\section*{How a silicon crystallite's facets respond to a change in surface energy}

\subsection*{The question}

A small silicon crystallite has the ratio $\gamma_{110}/\gamma_{111}=1.16$, where $\gamma_{hkl}$ is the surface free energy per unit area of a facet $\{hkl\}$. Its volume equals that of a cube of edge $L=100$ nm. For the third family the model takes an assumed ratio $\gamma_{100}/\gamma_{111}=1.70$. One of the following changes is now made at a time, each from this starting state:

\begin{enumerate}
\item[A.] $\gamma_{110}$ falls by 3\,\%.
\item[B.] $\gamma_{110}$ rises by 3\,\%.
\item[C.] $\gamma_{110}$ rises by 8\,\%.
\item[D.] $\gamma_{111}$ falls by 8\,\%.
\item[E.] $\gamma_{100}$ falls by 5\,\%.
\item[F.] The volume grows by a factor of 8.
\item[G.] All three surface energies fall by 10\,\%.
\end{enumerate}

Which facets appear, grow, shrink or vanish, and by how much?

\subsection*{Premises and conventions}

The crystallite is free-standing and at equilibrium before and after each change. Its temperature is fixed, and so is its volume, except in change F. Edge and corner energies, elastic energy and external fields are left out. The surface energy has the full cubic symmetry $m\bar{3}m$. All orientations other than $\{111\}$, $\{110\}$ and $\{100\}$ are taken to cost so much that their planes do not cut the body.

Under these premises Wulff's theorem applies: the equilibrium shape is bounded by planes whose distances from the centre are proportional to their surface energies. Write $h$ for the distance of the $\{111\}$ planes and
\begin{equation}
p=\frac{\gamma_{100}}{\gamma_{111}},\qquad q=\frac{\gamma_{110}}{\gamma_{111}} .
\end{equation}
The $\{100\}$ planes then lie at distance $ph$ and the $\{110\}$ planes at $qh$. With $x,y,z$ along the cube axes, the body is the set of points that satisfy
\begin{equation}
|x|+|y|+|z|\le a,\qquad |x|+|y|\le b,\qquad |x|\le c ,
\end{equation}
together with the permutations of the last two conditions, where
\begin{equation}
a=\sqrt3\,h,\qquad b=\sqrt2\,q\,h,\qquad c=p\,h .
\end{equation}
These three lengths are where the planes of each family meet a cube axis. They carry the whole argument: changing $\gamma_{111}$, $\gamma_{110}$ or $\gamma_{100}$ moves $a$, $b$ or $c$ relative to the other two.

\subsection*{The thresholds}

Drop a perpendicular from the centre onto a plane and call its end the foot. A facet exists precisely when the foot lies strictly inside all the other planes. If it does, a small patch of the plane around the foot belongs to the body, so the facet has a finite area. Conversely, every facet considered here has a rotation axis along its normal. A facet of finite area is mapped onto itself by that rotation, so its centroid is the foot, and the centroid of such a polygon lies strictly inside the other planes.

The feet are $(c,0,0)$, $(b/2,b/2,0)$ and $(a/3,a/3,a/3)$. Putting them into the inequalities gives
\begin{align}
\{100\}\ \text{present:}&\quad c<a\ \text{and}\ c<b, && p<\sqrt3\ \text{and}\ p<\sqrt2\,q,\\
\{110\}\ \text{present:}&\quad b<a\ \text{and}\ b<2c, && q<\sqrt{3/2}\ \text{and}\ q<\sqrt2\,p,\\
\{111\}\ \text{present:}&\quad a<3c\ \text{and}\ 2a<3b, && p>1/\sqrt3\ \text{and}\ q>\sqrt{2/3}.
\end{align}

If $\{100\}$ is the one family that competes with $\{111\}$, the corners of the octahedron are cut when $p<\sqrt3=1.732$. If $\{110\}$ is the one competitor, the edges are cut when $q<\sqrt{3/2}=1.225$. When both compete, the second condition in each line also has to hold.

An energy balance gives the same two single-family thresholds. Let the edges of an octahedron be cut so that $d=a-b$ is small. Each $\{111\}$ facet is then an equilateral triangle of area $\tfrac{\sqrt3}{2}(a-3d)^2$, and each of the twelve $\{110\}$ facets has the area $2\sqrt2\,d(a-2d)$, derived in the next section. To first order in $d$ the surface energy changes by
\begin{equation}
\Delta E=24\sqrt2\,\gamma_{111}\,a\,d\left(q-\sqrt{3/2}\right),
\end{equation}
while the volume changes in second order. The cut therefore pays when $q<\sqrt{3/2}$. For a corner cut of depth $e=a-c$, each corner loses $2\sqrt3\,e^2$ of $\{111\}$ area and gains $2e^2$ of $\{100\}$ area. Over six corners,
\begin{equation}
\Delta E=12\,\gamma_{111}\,e^2\left(p-\sqrt3\right),
\end{equation}
while the volume lost is $4e^3$, one order higher. This cut pays when $p<\sqrt3$.

\subsection*{Facet widths at fixed volume}

On the facet $x+y=b$ the neighbouring $\{111\}$ planes require $|z|\le a-b$. The facet is thus a strip along the former octahedron edge, with width
\begin{equation}
w=2(a-b)=2h\,\delta,\qquad \delta=\sqrt3-\sqrt2\,q .
\end{equation}
To find $h$ from the volume, take first the case without $\{100\}$ facets. At height $z$ the strip has length $\sqrt2\,(b-2|z|)$, because the other $\{110\}$ planes require $|z|\le x$ and $|z|\le y$. With $d=a-b$ its area is
\begin{equation}
A_{110}=2\int_0^{d}\sqrt2\,(b-2z)\,dz=2\sqrt2\,d\,(a-2d).
\end{equation}
Moving the twelve planes inward from the edges, each by a normal distance $d/\sqrt2$, removes volume from the octahedron, whose volume is $4a^3/3$:
\begin{equation}
V=\frac{4a^3}{3}-12\int_0^{d}2\sqrt2\,t\,(a-2t)\,\frac{dt}{\sqrt2}
=\frac{4a^3}{3}-12ad^2+16d^3 .
\end{equation}
In units of $h^3$ this is
\begin{equation}
v=\frac{V}{h^3}=4\sqrt3-12\sqrt3\,\delta^2+16\,\delta^3 ,
\end{equation}
and with $V=L^3$ the width becomes
\begin{equation}
w=\frac{2L\,\delta}{v^{1/3}} .
\end{equation}

Two further shapes are needed.

\textbf{Both $\{110\}$ and $\{100\}$ present.} Without $\{100\}$ planes the body ends on the cube axis in an apex at $b$, where four $\{110\}$ facets meet. A plane at $c<b$ removes a pyramid of height $b-c$. For $c\ge 2b-a$ its base is a square of side
\begin{equation}
s=2(b-c)=2h\left(\sqrt2\,q-p\right),
\end{equation}
with sides parallel to the cube axes. Six such pyramids reduce $v$ by $8(\sqrt2\,q-p)^3$.

\textbf{$\{100\}$ present, $\{110\}$ absent.} The apex is now at $a$, and for $c\ge a/2$ the cut is the square $|y|+|z|\le a-c$. Its side is
\begin{equation}
s=\sqrt2\,(a-c)=\sqrt2\,h\left(\sqrt3-p\right),
\end{equation}
its sides run parallel to $\langle011\rangle$, and $v=4\sqrt3-4(\sqrt3-p)^3$.

\subsection*{The starting shape}

In units of $h$, the three lengths are $a=1.732$, $b=1.640$ and $c=1.70$. Their order is $b<c<a$. Since $b<a$, and $b<2c$ as well, the $\{110\}$ facets are present. Their width is 9.68 nm.

The $\{100\}$ facets are absent although $p$ is below $\sqrt3$. The corner that they would cut has already been removed by the $\{110\}$ planes: the apex has moved in from $a$ to $b$, and $c$ lies outside it. The single-family threshold $\sqrt3$ is replaced by $\sqrt2\,q=1.640$.

\subsection*{Prediction by reasoning}

\textbf{A and B: a small change of $\gamma_{110}$.} The width is set by the difference $a-b$, which is 0.0916 in units of $h$. A change of 3\,\% in $b$ shifts it by 0.0492, more than half of that difference. The facet should therefore widen by more than half in A and lose more than half of its width in B. In B the new $b$ is still below $c$, so no $\{100\}$ facets form.

\textbf{C: a larger rise of $\gamma_{110}$.} Now $b$ moves beyond $a$. The $\{110\}$ planes leave the body and the edges become sharp. With those planes gone, the apex returns to $a$, which lies outside $c$. The $\{100\}$ facets should appear, although neither $\gamma_{100}$ nor $\gamma_{111}$ has changed.

\textbf{D: cheaper $\{111\}$.} The length $a$ shrinks relative to $b$ and $c$. It exceeds $b$ by 5.29\,\% of its own value, so a fall of 8\,\% brings it below $b$. The edges become sharp, as in C. This time, however, $a$ ends up below $c$ too, because $b<c$ is untouched. The result should be a plain octahedron.

\textbf{E: cheaper $\{100\}$.} The length $c$ exceeds $b$ by 3.50\,\% of its own value. A fall of 5\,\% takes it inside the apex, so small square $\{100\}$ facets should appear. The $\{110\}$ strips keep the same width in units of $h$. They can widen through $h$ alone, which has to grow to make up for the six pyramids removed.

\textbf{F: larger volume.} The ratios $p$ and $q$ stay the same, hence so does the shape. All lengths double when the volume grows by a factor of 8.

\textbf{G: a common factor.} The ratios again stay the same, and the fixed volume fixes $h$. The shape and all widths should remain as they were, while the total surface energy falls by 10\,\%.

\subsection*{Prediction by calculation}

The new ratios go into the presence conditions first, and then into the width formulas. In D both ratios are divided by the factor that multiplies $\gamma_{111}$.

\begin{center}
\begin{tabular}{lcccc}
Change & $q$ & $p$ & $\{110\}$ width (nm) & $\{100\}$ side (nm)\\
\hline
Start & 1.16 & 1.70 & 9.68 & absent\\
A & 1.125 & 1.70 & 15.0 & absent\\
B & 1.195 & 1.70 & 4.45 & absent\\
C & 1.253 & 1.70 & absent & 2.38\\
D & 1.261 & 1.848 & absent & absent\\
E & 1.16 & 1.615 & 9.68 & 2.70\\
F & 1.16 & 1.70 & 19.4 & absent\\
G & 1.16 & 1.70 & 9.68 & absent
\end{tabular}
\end{center}

In A the width changes by 55.3\,\%, in B by −54.0\,\%. Both signs and both sizes agree with the reasoning. The volume factor enlarges both changes, because $h$ grows in A and shrinks in B. It adds more to the gain in A than to the loss in B.

In E the $\{110\}$ width does rise, but by less than a thousandth of a nanometre. The new $\{100\}$ squares have a side less than a third of the strip width.

The squares in C and E differ in orientation as well as in cause. In C they are bounded by $\{111\}$ facets and their sides run along $\langle011\rangle$. In E they are bounded by $\{110\}$ facets and their sides run along the cube axes.

\subsection*{Why a small change has a large effect}

The relative response of the width to a small relative change of $q$ follows from the width formula. Differentiating its logarithm at fixed $L$ gives
\begin{equation}
S=\frac{d\ln w}{d\ln q}
=-\frac{\sqrt2\,q}{\delta}\left(1+\frac{8\sqrt3\,\delta^2-16\,\delta^3}{v}\right).
\end{equation}
For the starting shape $S=-18.2$. To first order, each percent added to $\gamma_{110}$ thus changes the strip width by −18.2\,\%. The amplification comes from the factor $1/\delta$: the strip is a small difference between two larger lengths, and $\delta$ goes to zero at the threshold $q=\sqrt{3/2}$.

The same applies to $\gamma_{111}$ with the opposite sign. Since $w/L$ depends on $q$ alone while $\{100\}$ is absent, a small relative rise of $\gamma_{111}$ acts like an equal relative fall of $\gamma_{110}$.

\subsection*{How far each quantity is from a change of facets}

Setting $b$ equal to $c$ or to $a$ gives the following changes at which a family enters or leaves, with the other two surface energies held fixed:

\begin{itemize}
\item A rise of $\gamma_{110}$ by 3.63\,\% makes $b=c$. Beyond this point the $\{100\}$ facets are present.
\item A rise of $\gamma_{110}$ by 5.58\,\% makes $b=a$. From this point on the $\{110\}$ facets are absent.
\item A fall of $\gamma_{111}$ by 5.29\,\% makes $a=b$ and removes the $\{110\}$ facets. No $\{100\}$ facets replace them.
\item A fall of $\gamma_{100}$ by 3.50\,\% makes $c=b$. Just beyond this point the $\{100\}$ facets are present beside the $\{110\}$ strips.
\end{itemize}

Between the first two values all three families coexist. A steady rise of $\gamma_{110}$ therefore takes the crystallite through three shapes in turn: an octahedron with cut edges, one with cut edges and cut corners, and one with cut corners and sharp edges. The limits that involve $c$ rest on the assumed value of $p$. Those that involve $a$ and $b$ alone follow from the given ratio $q$.

The ratio $p$ is plotted against $q$, with the starting state and the states after changes A to E marked. The $\{100\}$ facets are present below the bent line and the $\{110\}$ facets to the left of the vertical line, so the two lines separate four shapes. Changes of $\gamma_{110}$ move the state horizontally and E moves it down into the region with all three families, while D raises both ratios and leads to the plain octahedron.

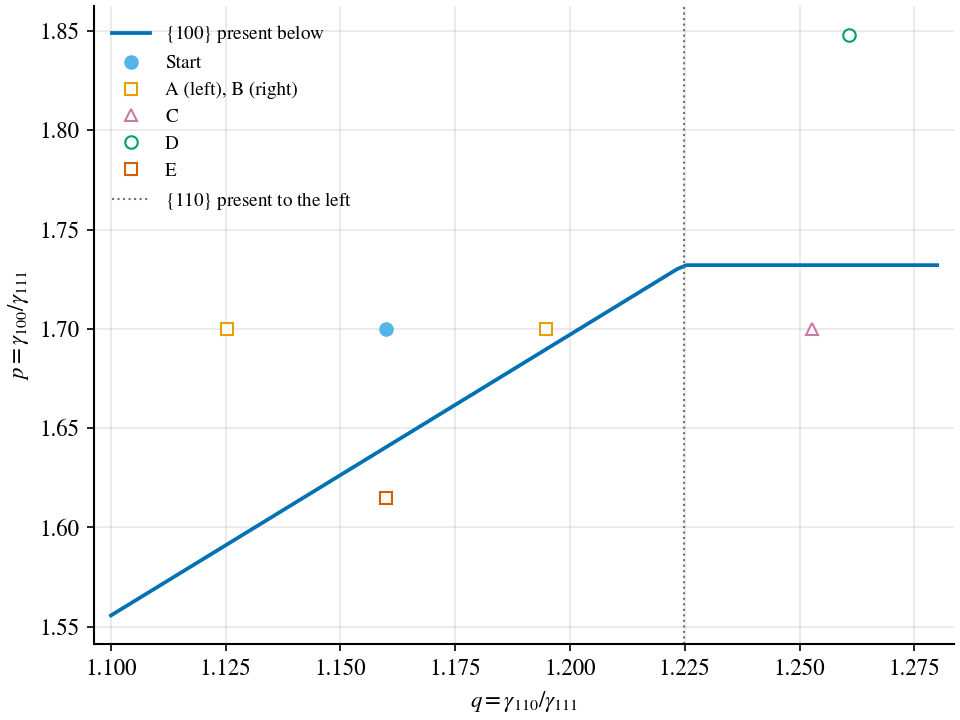

